# How the elastic incubation time for tin whiskers responds to a change

A matte tin film 10 µm thick lies on thick copper and is stored at 25 °C. Copper enters the film and forms an intermetallic compound. The compound takes more room than the tin it replaces, so the film comes under compression. Incubation ends when the compression reaches a threshold for whisker growth.

**The question:** which way, and by what factor, does the incubation time move if one of these conditions is changed?

1. The film is 15 µm thick.
2. Storage is at 40 °C, or at 10 °C.
3. The thick copper is replaced by a foil of 50 µm.
4. An anneal has already consumed 100 nm of tin and left the film free of stress.

Each change is first judged by reasoning and then calculated.

## The reference case

### Premises and conventions

Tensile stress $\sigma$ is positive, and $p=-\sigma$ is the compressive stress. The film has initial thickness $h$ and responds as an isotropic, linear elastic solid with Young's modulus $E$ and Poisson ratio $\nu$. Strains are small, and there is no creep or plastic flow.

The thickness of tin consumed by time $t$ is

$$w=k\sqrt{t}.$$

The swelling $\beta$ is the volume of compound formed minus the volume of tin consumed, divided by the volume of tin consumed. This added volume is spread evenly through the film and shared equally among three directions. The space vacated by copper in the substrate does not strain the film. The film starts free of stress, and its elastic constants stay fixed as compound forms.

### From swelling to stress

Per unit area, the reaction adds a volume $\beta w$ to a film of volume $h$. If the film were free, its volume strain would be $\beta w/h$, and its linear strain in each direction would be

$$e=\frac{\beta w}{3h}.$$

Thick copper holds the in-plane dimensions fixed. The elastic in-plane strain must therefore cancel the swelling, so it equals $-e$. The top surface is free, so the stress normal to the film is zero. Hooke's law for equal in-plane stresses then reads

$$-e=\frac{(1-\nu)\sigma}{E}.$$

With the biaxial modulus $M=E/(1-\nu)$, the compressive stress is

$$p=Me=\frac{M\beta k\sqrt{t}}{3h}.$$

### From stress to time

Setting $p$ equal to the threshold $\sigma_{\rm th}$ gives the tin consumption needed,

$$w_{\rm th}=\frac{3h\sigma_{\rm th}}{M\beta},$$

and the incubation time

$$t_{\rm inc}=\frac{w_{\rm th}^2}{k^2}=\left(\frac{3h\sigma_{\rm th}}{M\beta k}\right)^2.$$

This two-step form helps with prediction. First ask how much tin must be consumed. Then ask how long that consumption takes.

### Numbers for the model film

The following film parameters are assumed:

| Parameter | Assumed value |
|---|---:|
| Biaxial modulus $M$ | 70 GPa |
| Swelling $\beta$ | 0.4 |
| Growth constant $k^2$ at 25 °C | 0.01 nm²/s |
| Threshold $\sigma_{\rm th}$ | 10 MPa |

They give $w_{\rm th}$ = 10.7 nm and $t_{\rm inc}$ = 3.19 h. The consumed tin at threshold is 0.107 % of the film thickness. These times belong to the elastic model with its assumed parameters. Below, $t_0$ denotes this reference time.

## Change 1: a thicker film

### Reasoning

The same added volume is now spread through more film, so it produces less strain. The tin consumption needed at threshold rises in proportion to $h$. Parabolic growth then adds a second power of the thickness, because reaching twice the consumption takes four times as long. The incubation time must rise, and by the square of the thickness ratio.

### Calculation

All other quantities cancel in the ratio:

$$\frac{t_1}{t_0}=\left(\frac{h_1}{h}\right)^2.$$

Going from 10 to 15 µm multiplies the time by 2.25, which gives 7.17 h.

The square also matters for thickness tolerance. Suppose that each patch of film follows the result with its own local thickness. A patch 10 % thinner than nominal then has 81 % of the nominal incubation time. For this patch to last as long as the reference film, the nominal thickness must be 11.1 µm.

## Change 2: warmer or cooler storage

### Reasoning

Temperature acts in two ways. Heating speeds up compound growth, so the required tin is consumed sooner. It also makes the film and copper expand by different amounts.

The linear expansion coefficient of copper is 16.5 ppm/K at 293 K, a compiled value from Kaye and Laby Online (NPL). The model film is assigned an assumed coefficient of 22 ppm/K. The film therefore tries to expand more than the copper allows, and heating puts it in compression before any compound has formed. Part of the threshold is used up at the start.

Both effects shorten the incubation time on heating. On cooling both reverse: growth slows, and the film starts in tension that the swelling must first overcome.

### Calculation

The film is free of stress at the reference temperature $T_0$. It is brought to temperature $T$ at $t=0$, before compound forms, and held there. The expansion coefficients, $M$, $\beta$ and $\sigma_{\rm th}$ are kept constant. With $\Delta\alpha=\alpha_{\rm film}-\alpha_{\rm Cu}$ and $\Delta T=T-T_0$, the compressive stress is

$$p=M\left(\frac{\beta w}{3h}+\Delta\alpha\,\Delta T\right).$$

The growth constant is taken to follow an Arrhenius law,

$$k^2(T)=k^2(T_0)\exp\left[-\frac{Q}{k_{\rm B}}\left(\frac1T-\frac1{T_0}\right)\right],$$

with an assumed activation energy $Q$ = 0.5 eV. Here $Q$ belongs to $k^2$, not to $k$, and $T$ is the absolute temperature. Solving $p=\sigma_{\rm th}$ for the time gives

$$\frac{t_2}{t_0}=\left(1-\frac{M\Delta\alpha\,\Delta T}{\sigma_{\rm th}}\right)^2\frac{k^2(T_0)}{k^2(T)},$$

as long as the thermal compression is below the threshold.

| Storage | Initial compression | Factor from mismatch | Factor from growth | Total factor |
|---|---:|---:|---:|---:|
| 40 °C | 5.78 MPa | 0.179 | 0.394 | 0.0703 |
| 10 °C | −5.78 MPa | 2.49 | 2.80 | 6.98 |

A negative compression in the table means tension. The incubation time becomes 0.224 h in the warmer store and 22.2 h in the cooler one.

The two temperature steps are equal in size, but their effects are not. Heating divides the time by 14.2, while cooling multiplies it by 6.98. Growth by itself would make the cooling effect the larger one. The mismatch reverses that order, because heating removes part of a finite stress margin and the remaining margin enters as a square.

The margin vanishes when

$$\Delta T=\frac{\sigma_{\rm th}}{M\Delta\alpha}.$$

For the model film this happens at 51.0 °C. Thermal mismatch then reaches the threshold without any compound, and the elastic incubation time is zero.

On heating, mismatch shortens the incubation time more than faster growth does, whereas on strong cooling slower growth lengthens it more than mismatch does. The plot shows the two factors and their product against storage temperature, for the 10 µm film on thick copper with its stress-free reference at 25 °C. As the margin runs out, the mismatch factor plunges and takes the total with it, while the growth factor keeps falling gently.

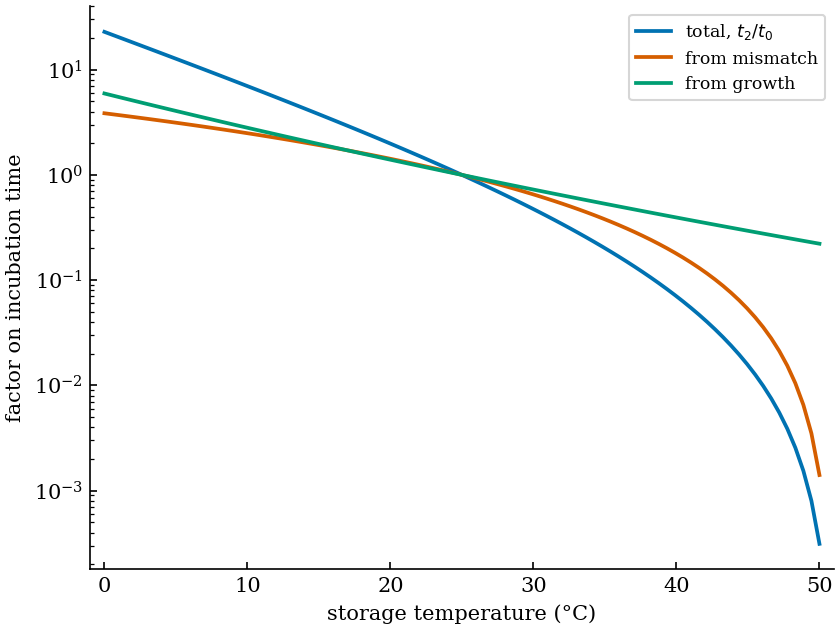

## Change 3: a copper foil instead of thick copper

### Reasoning

Thick copper blocks all in-plane expansion of the film. A foil gives way a little: the swelling film stretches it, and this relieves part of the film's compression. More tin must be consumed before the threshold is reached, so the incubation time rises.

The size depends on the stiffness of the film relative to that of the foil. Stiffness here means biaxial modulus times thickness. If this ratio is $r$, force sharing raises the required consumption by a factor $1+r$. Parabolic growth squares the factor, so the relative increase in time is $2r+r^2$.

### Calculation

The foil is held flat but is free to stretch in its plane. It carries tin on one side, has a fixed thickness $H$, and starts free of stress. Let $\varepsilon$ be the common in-plane strain and $M_{\rm s}$ the biaxial modulus of the foil. Then

$$\sigma_{\rm film}=M(\varepsilon-e),\qquad \sigma_{\rm foil}=M_{\rm s}\varepsilon,$$

and zero total in-plane force requires

$$h\,\sigma_{\rm film}+H\,\sigma_{\rm foil}=0.$$

Eliminating $\varepsilon$ gives

$$p=\frac{Me}{1+r},\qquad r=\frac{Mh}{M_{\rm s}H},\qquad \frac{t_3}{t_0}=(1+r)^2.$$

Take the foil as a copper crystal with a (001) surface. Its stress normal to the surface is zero, so an equal in-plane strain $\varepsilon$ along both axes comes with a normal strain $-2C_{12}\varepsilon/C_{11}$. Putting this into the cubic form of Hooke's law gives

$$M_{\rm s}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

The compiled room-temperature values listed by Blaschke are $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa. They give $M_{\rm s}$ = 115 GPa. For the 50 µm foil, $r$ = 0.122, and the incubation time is multiplied by 1.26. It becomes 4.01 h.

The foil also changes the response to film thickness. Since $r$ is proportional to $h$,

$$\frac{d\ln t_3}{d\ln h}=2+\frac{2r}{1+r}.$$

The exponent is 2.22 here, compared with 2 on thick copper. A thicker film gains twice: it dilutes the swelling, and it stretches the foil more effectively.

## Change 4: an anneal before storage

### Reasoning

The anneal leaves compound behind but no stress. The film still needs the same additional tin consumption $w_{\rm th}$ to reach the threshold. What changes is the speed of that consumption.

Differentiating $w^2=k^2t$ gives the growth rate

$$\frac{dw}{dt}=\frac{k^2}{2w}.$$

Let this rate depend on the total tin consumed, including the amount $w_0$ consumed during the anneal. Storage then begins on the slow part of the parabola, so the incubation time rises.

Two rates give a lower bound on the effect. A fresh film reaches the threshold at an average rate $w_{\rm th}/t_0=k^2/w_{\rm th}$. The annealed film starts at the rate $k^2/(2w_0)$ and slows from there. The time must therefore increase by more than the factor $2w_0/w_{\rm th}$, which is 18.7 for the model film.

### Calculation

Let storage start at $t=0$ with the film free of stress at 25 °C, and keep $M$, $\beta$ and $k$ at their reference values. New stress comes from tin consumed after the anneal:

$$p=\frac{M\beta(w-w_0)}{3h}.$$

The threshold is reached at $w=w_0+w_{\rm th}$. Integrating the growth law gives

$$t_4=\int_{w_0}^{w_0+w_{\rm th}}\frac{2w}{k^2}\,dw
=\frac{w_{\rm th}^2+2w_0w_{\rm th}}{k^2},$$

and hence

$$\frac{t_4}{t_0}=1+\frac{2w_0}{w_{\rm th}}.$$

With 100 nm already consumed, the factor is 19.7 and the incubation time is 62.7 h. The calculated factor exceeds the bound by exactly 1, which accounts for the slowing of growth during storage.

### Does thickness still count as a square?

Suppose the annealed film is now made 15 µm thick, with the same $w_0$. The needed consumption $w_{\rm th}$ still rises in proportion to $h$. But when $w_0$ is much larger than $w_{\rm th}$, the growth rate hardly changes on the way to threshold, and time becomes nearly proportional to consumption. The thickness exponent should therefore fall from 2 towards 1.

The expression for $t_4$ confirms this:

$$\frac{d\ln t_4}{d\ln h}=\frac{2(w_{\rm th}+w_0)}{w_{\rm th}+2w_0}.$$

At 10 µm the exponent is 1.05. Going to 15 µm multiplies the annealed film's time by 1.54, whereas it multiplies the fresh film's time by 2.25. The thicker annealed film still gains more hours, because its starting time is longer: 33.7 h compared with 3.99 h.

## The answers together

Each row changes one condition of the reference case.

| Condition | Direction | Factor on time | Incubation time |
|---|---|---:|---:|
| Reference: 10 µm film, thick copper, 25 °C | – | 1 | 3.19 h |
| Film 15 µm thick | longer | 2.25 | 7.17 h |
| Storage at 40 °C | shorter | 0.0703 | 0.224 h |
| Storage at 10 °C | longer | 6.98 | 22.2 h |
| Copper foil of 50 µm | longer | 1.26 | 4.01 h |
| Anneal that consumed 100 nm | longer | 19.7 | 62.7 h |

Among these changes, the anneal lengthens the model's incubation time most. Three questions explain every row:

- **How much stress margin is available?** Thermal compression reduces it, and thermal tension increases it.
- **How much tin must be consumed to use up that margin?** A thicker film or a more compliant substrate raises this amount.
- **How fast is tin consumed?** Heating raises the growth constant, while compound already present slows further growth.

For a fresh film, a change in the required consumption enters the time as a square, and a change in $k^2$ enters inversely. For a film with much compound already present, the required consumption enters nearly in proportion.